# Rational independence in a harmonic chain of 32 Cu atoms

## Model and notation

I take $N=32$ classical atoms of mass $m$ on a line, joined to each other and to two fixed walls by $M=N+1=33$ identical harmonic springs of stiffness $K$. With displacements $u_j$, momenta $p_j$ and $u_0=u_M=0$,

$$H=\sum_{j=1}^{N}\frac{p_j^2}{2m}+\frac K2\sum_{j=0}^{N}(u_{j+1}-u_j)^2 .$$

The substitution $u_j=\sqrt{2/M}\,\sum_k Q_k\sin(jk\pi/M)$ separates $H$ into $N$ oscillators with frequencies

$$\omega_k=2\omega_0\sin\frac{k\pi}{2M},\qquad \omega_0=\sqrt{K/m},\qquad k=1,\dots,N .$$

Each mode energy $E_k$ is conserved, and the motion is

$$Q_k=\frac{\sqrt{2E_k/m}}{\omega_k}\cos\theta_k,\qquad \theta_k=\omega_kt+\alpha_k .$$

I take all $E_k>0$, so the angles $\theta_k$ are coordinates on an $N$-torus. An overbar denotes the infinite-time average, and angle brackets denote the uniform average over this torus.

My local observable is the displacement of the atom next to the left wall:

$$u_1=\sum_{k=1}^N a_k\cos\theta_k,\qquad a_k=2\sqrt{\frac{E_k}{MK}}\,\cos\frac{k\pi}{2M}. \tag{1}$$

The assumption I examine is rational independence: no nonzero integer vector $\mathbf n$ satisfies $\mathbf n\cdot\boldsymbol\omega=0$.

## Where the assumption enters

Let $f=\sum_{\mathbf n}f_{\mathbf n}e^{i\mathbf n\cdot\boldsymbol\theta}$ be a trigonometric polynomial on the torus. For $\mathbf n\cdot\boldsymbol\omega\neq0$, the average of one harmonic over a time $\tau$ is

$$\frac1\tau\int_0^\tau e^{i\mathbf n\cdot\boldsymbol\theta}\,dt=e^{i\mathbf n\cdot\boldsymbol\alpha}\,\frac{e^{i\mathbf n\cdot\boldsymbol\omega\tau}-1}{i\,\mathbf n\cdot\boldsymbol\omega\,\tau}. \tag{2}$$

Its modulus is at most $2/(|\mathbf n\cdot\boldsymbol\omega|\tau)$, which vanishes as $\tau\to\infty$. A harmonic with $\mathbf n\cdot\boldsymbol\omega=0$ keeps its initial value. Since $f_{\mathbf 0}=\langle f\rangle$,

$$\overline f=\langle f\rangle+\sum_{\mathbf n\in\Lambda,\ \mathbf n\ne\mathbf 0}f_{\mathbf n}\,e^{i\mathbf n\cdot\boldsymbol\alpha}, \tag{3}$$

where $\Lambda$ is the lattice of integer vectors with $\mathbf n\cdot\boldsymbol\omega=0$. Rational independence enters here: it empties the sum. Uniform approximation extends $\overline f=\langle f\rangle$ to continuous functions, which is the Kronecker–Weyl theorem. When I drop the assumption, the sum in (3) is the correction.

The failure of ergodicity does not depend on this step. The phase-space element of a mode is $dE_k\,d\theta_k/\omega_k$, so the microcanonical measure at total energy $E$ is uniform on the simplex $\sum_kE_k=E$. For $N>1$, slicing the simplex at fixed $E_1$ gives

$$p(E_1)=\frac{N-1}{E}\left(1-\frac{E_1}{E}\right)^{N-2}.$$

This law has relative standard deviation $\sqrt{(N-1)/(N+1)}$, which is 0.969 for my chain. On a trajectory $E_1$ is constant, whatever the frequencies are, so the law is not sampled. What the assumption controls is the distribution of the angles, and through it that of $u_1$.

## The prediction with independent angles

On the uniformly filled torus the terms of (1) are independent random variables. Each is symmetric about zero, with variance $a_k^2/2$ and fourth cumulant $-3a_k^4/8$. All odd moments of $u_1$ therefore vanish.

For equal mode energies $E_k=\varepsilon$, I use

$$\sum_{k=1}^N\cos^2\frac{k\pi}{2M}=\frac N2,\qquad \sum_{k=1}^N\cos^4\frac{k\pi}{2M}=\frac{3N-1}{8}.$$

The variance and the excess kurtosis are then

$$\sigma^2=\frac{N\varepsilon}{MK},\qquad \gamma_2=\frac{\langle u_1^4\rangle}{\sigma^4}-3=-\frac{3(3N-1)}{4N^2}. \tag{4}$$

Because $a_k^2/\sigma^2\le4/N$, Lindeberg's condition holds and $u_1/\sigma$ becomes Gaussian as $N\to\infty$. With independent angles, the lowest cumulant that distinguishes $u_1$ from a Gaussian variable is the fourth, and $\gamma_2$ is of order $1/N$.

## The resonances of 32 atoms

For $M=33$ the frequencies are proportional to $s_k=\sin(k\pi/66)$. Each prime factor of 33 produces integer relations among them.

The factor 3 acts through the identity $\sin x+\sin(\pi/3-x)=\sin(\pi/3+x)$. With $x=k\pi/66$ it gives ten relations,

$$\omega_k+\omega_{22-k}=\omega_{22+k},\qquad k=1,\dots,10. \tag{5}$$

I call the modes $(k,\,22-k,\,22+k)$ a triad. The ten triads are disjoint and contain every mode except 11 and 22. Five consist of odd modes and five of even modes.

The factor 11 acts through the vanishing sum of the vertices of a regular 11-gon, whose imaginary part is $\sum_{l=0}^{10}s_{k+12l}=0$. I fold the indices back with $s_{66-k}=s_k$ and $s_{k+66}=-s_k$, and use $s_{33}=1=2s_{11}$. The choices $k=3$ and $k=2$ give

$$\omega_{11}=\omega_3-\omega_9+\omega_{15}-\omega_{21}+\omega_{27}, \tag{6}$$

$$\omega_{22}=\omega_2+\omega_4-\omega_8-\omega_{10}+\omega_{14}+\omega_{16}-\omega_{20}+\omega_{26}+\omega_{28}-\omega_{32}. \tag{7}$$

Relations (5)–(7) express twelve frequencies as integer combinations of the remaining twenty, $\omega_1,\dots,\omega_{10}$ and $\omega_{12},\dots,\omega_{21}$.

To show that these twenty are independent, I use the theorem that $\cos(2\pi/q)$ is algebraic of degree $\varphi(q)/2$ for integer $q>2$, where $\varphi$ is Euler's totient. The number $\xi=\cos(\pi/66)$ thus has degree $\varphi(132)/2=20$. Now $s_{33-l}=\cos(l\pi/66)$ is the Chebyshev polynomial of degree $l$ in $\xi$. The values for $l=1,\dots,19$, together with the constant $s_{11}=1/2$, are polynomials of distinct degrees below 20 and are therefore rationally independent. The frequencies span a rational space of dimension at least 20, so the twenty that generate it are independent.

The Kronecker–Weyl theorem applies to the twenty corresponding angles, and the other twelve follow from them and the initial phases. **The trajectory fills a 20-dimensional torus inside the 32-dimensional one.**

The twelve relations also generate all of $\Lambda$. From any $\mathbf n\in\Lambda$ I can subtract integer multiples of (6) and (7) to clear entries 11 and 22, and then multiples of (5) to clear entries 23 to 32. The remainder is a relation among the twenty independent frequencies, so it is zero.

## The first correction

I define the order of a harmonic as $|\mathbf n|=\sum_k|n_k|$. The power $u_1^r$ contains harmonics with $|\mathbf n|\le r$ and with $|\mathbf n|$ of the same parity as $r$. To find the lowest moment that changes, I need the shortest vectors of $\Lambda$.

Relation (6) involves mode 11 and one member of each odd triad. Relation (7) involves mode 22 and two members of each even triad. A multiple of (5) changes all three entries of its triad, so it cannot clear a triad in which one or two entries are nonzero. Any vector that contains (6) or (7) therefore has at least six nonzero entries. A vector built from (5) alone has an order that is a multiple of 3. Hence the only nonzero vectors of order below 6 are the ten triad vectors and their negatives, all of order 3.

By (3), the mean, the variance and the fourth moment of $u_1$ keep their torus values, and (4) holds for time averages too. The first correction is in the third moment.

In the cube of (1), the product of the three members of a triad occurs six times. A product of three cosines obeys

$$\cos A\cos B\cos C=\tfrac14\left[\cos(A+B-C)+\cos(A-B+C)+\cos(A-B-C)+\cos(A+B+C)\right].$$

For a triad the first angle is the constant of motion

$$\psi_k=\theta_k+\theta_{22-k}-\theta_{22+k}=\alpha_k+\alpha_{22-k}-\alpha_{22+k},$$

and the other three cosines average to zero. For arbitrary mode energies I obtain

$$\overline{u_1^3}=\frac32\sum_{k=1}^{10}a_k\,a_{22-k}\,a_{22+k}\cos\psi_k,\qquad\text{whereas}\qquad\langle u_1^3\rangle=0. \tag{8}$$

The time distribution of $u_1$ can thus be skewed although $H$ is even in the displacements. Reversing all displacements and momenta adds $\pi$ to each $\alpha_k$ and changes the sign of every $\cos\psi_k$, so the reversed trajectory carries the opposite skew.

For equal mode energies, the identity $\cos x\cos(\pi/3-x)\cos(\pi/3+x)=\tfrac14\cos3x$ reduces (8) to the skewness

$$\gamma_1=\frac{\overline{u_1^3}}{\sigma^3}=\frac{3}{N^{3/2}}\sum_{k=1}^{10}\cos\frac{k\pi}{22}\,\cos\psi_k. \tag{9}$$

To turn the skewness into a probability, I expand the density of $z=u_1/\sigma$ about a Gaussian. Keeping the term linear in $\gamma_1$ and dropping higher cumulants gives the first Edgeworth form,

$$p(z)\approx\frac{e^{-z^2/2}}{\sqrt{2\pi}}\left[1+\frac{\gamma_1}{6}(z^3-3z)\right].$$

In this truncation, the fraction of time spent at $u_1>0$ is

$$P_+\approx\frac12-\frac{\gamma_1}{6\sqrt{2\pi}}. \tag{10}$$

## Dependence on the start

**Equal energies, released from rest.** All weights in (9) are positive, so the choice $\alpha_k=0$ attains the maximum. Summing the cosines gives

$$\gamma_1^{\max}=\frac{3}{2N^{3/2}}\left(\cot\frac{\pi}{44}-1\right).$$

**Equal energies, launched from the equilibrium positions.** Here each $\alpha_k$ is $\pm\pi/2$. Every $\psi_k$ is an odd multiple of $\pi/2$, and $\gamma_1=0$.

**Equal energies, random phases.** I draw the $\alpha_k$ independently and uniformly. The triads are disjoint, so the $\psi_k$ are independent and uniform as well. The mean of $\gamma_1$ over starts vanishes, while each trajectory keeps its own value. With $\sum_{k=1}^{10}\cos^2(k\pi/22)=5$, the spread is

$$\gamma_1^{\rm rms}=\frac{3}{N^{3/2}}\sqrt{\frac52}.$$

**One atom displaced.** I set $u_1=d>0$, with all other displacements and all velocities zero. The energy is $Kd^2$, the phases are $\alpha_k=0$, and the amplitudes are $a_k=(2d/M)\sin^2(k\pi/M)$. The identity $\sin y\,\sin(2\pi/3-y)\sin(2\pi/3+y)=\tfrac14\sin3y$ makes each triad product equal to $(2d/M)^3\sin^2(k\pi/11)/16$. The ten squared sines add up to $11/2$, and $\sum_k\sin^4(k\pi/M)=3M/8$. For $M=33$, therefore,

$$\overline{u_1^2}=\frac{3d^2}{4M},\qquad \overline{u_1^3}=\frac{d^3}{8M^2},\qquad \gamma_1=\frac{1}{\sqrt{27M}}.$$

## Size in the copper chain

The skewness is independent of $m$, $K$ and the overall energy scale. These enter when I convert to lengths and times.

I use $m=$ 63.546 amu. To fix the stiffness, I assume that the band edge $2\omega_0$ equals $k_B\Theta_D/\hbar$, with the compiled Debye temperature of copper, $\Theta_D=$ 343 K (listed by Wikipedia). The lengths and times below are those of the model with this assumed identification. It gives $\omega_0=$ 22.5 rad/ps and $K=$ 53.2 N/m.

I set $\varepsilon=k_BT$ with $T=$ 300 K. For the single displaced atom I take the same total energy $N\varepsilon$, which requires $d=$ 49.9 pm. The last column of the table uses (10).

| Start | Standard deviation of $u_1$ (pm) | $\overline{u_1^3}$ (pm³) | $\gamma_1$ | $\tfrac12-P_+$ (%) |
|---|---|---|---|---|
| Equal energies, all $\alpha_k=0$ | 8.69 | 70.6 | 0.108 | 0.715 |
| Equal energies, random phases (rms over starts) | 8.69 | 17.2 | 0.0262 | 0.174 |
| Equal energies, all $\alpha_k=\pm\pi/2$ | 8.69 | 0 | 0 | 0 |
| One atom displaced | 7.53 | 14.3 | 0.0335 | 0.223 |

For equal energies the excess kurtosis is $\gamma_2=$ −0.0696. The largest skewness exceeds it in magnitude, and the random-phase spread is about a quarter of the largest skewness.

These entries are infinite-time averages, and (2) sets the time needed to separate a resonance from a near miss. The cube of (1) also contains $\tfrac34a_1^2a_2\cos(2\theta_1-\theta_2)$, which oscillates at

$$\delta=2\omega_1-\omega_2=4\omega_0\sin\frac{\pi}{66}\left(1-\cos\frac{\pi}{66}\right).$$

For equal energies its amplitude in units of $\sigma^3$ is 0.0329, larger than $\gamma_1^{\rm rms}$. Its period is $2\pi/\delta=$ 1.30 ns, against 2.94 ps for the slowest mode. Suppressing this term through the bound on (2) requires $\tau\gg2/\delta$.

## Dependence on the chain length

For any $M=3L$ with integer $L\ge2$, the identity behind (5) gives the triads $(k,\,2L-k,\,2L+k)$ with $k=1,\dots,L-1$. At equal energies and $\alpha_k=0$, the steps leading to (9) show that this family contributes

$$\frac{3}{2N^{3/2}}\left(\cot\frac{\pi}{4L}-1\right)\sim\frac{2}{\pi\sqrt N}\qquad(N\to\infty)$$

to the skewness. This contribution vanishes for long chains, but more slowly than the $1/N$ kurtosis of (4).

The skewness contributed by these triads at equal energies and $\alpha_k=0$ is plotted against $N$, with its asymptote and the magnitude of the excess kurtosis (4); the triad curve is drawn continuously but applies only at $N=3L-1$. The kurtosis is the larger in the shortest chains, but at $N=$ 32 the skewness is already ahead, 0.108 against 0.0696, and their ratio keeps growing with $N$.

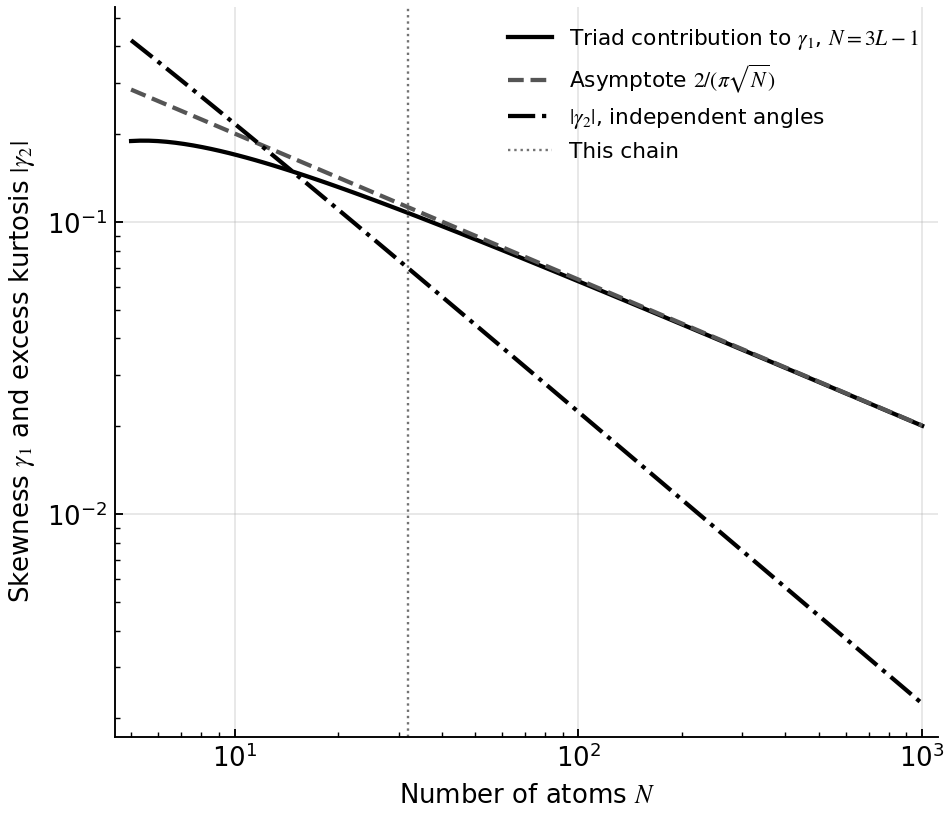

For $N=31$, the frequencies are proportional to Chebyshev polynomials of degrees 1 to 31 in $\cos(\pi/64)$. That number has degree $\varphi(128)/2=32$, so the frequencies are rationally independent and the skewness vanishes for every start. With fixed ends, identical harmonic springs and equal mode energies, adding the 32nd atom thus changes the time-averaged skewness of $u_1$ from zero to a value set by the initial phases, of magnitude up to 0.108.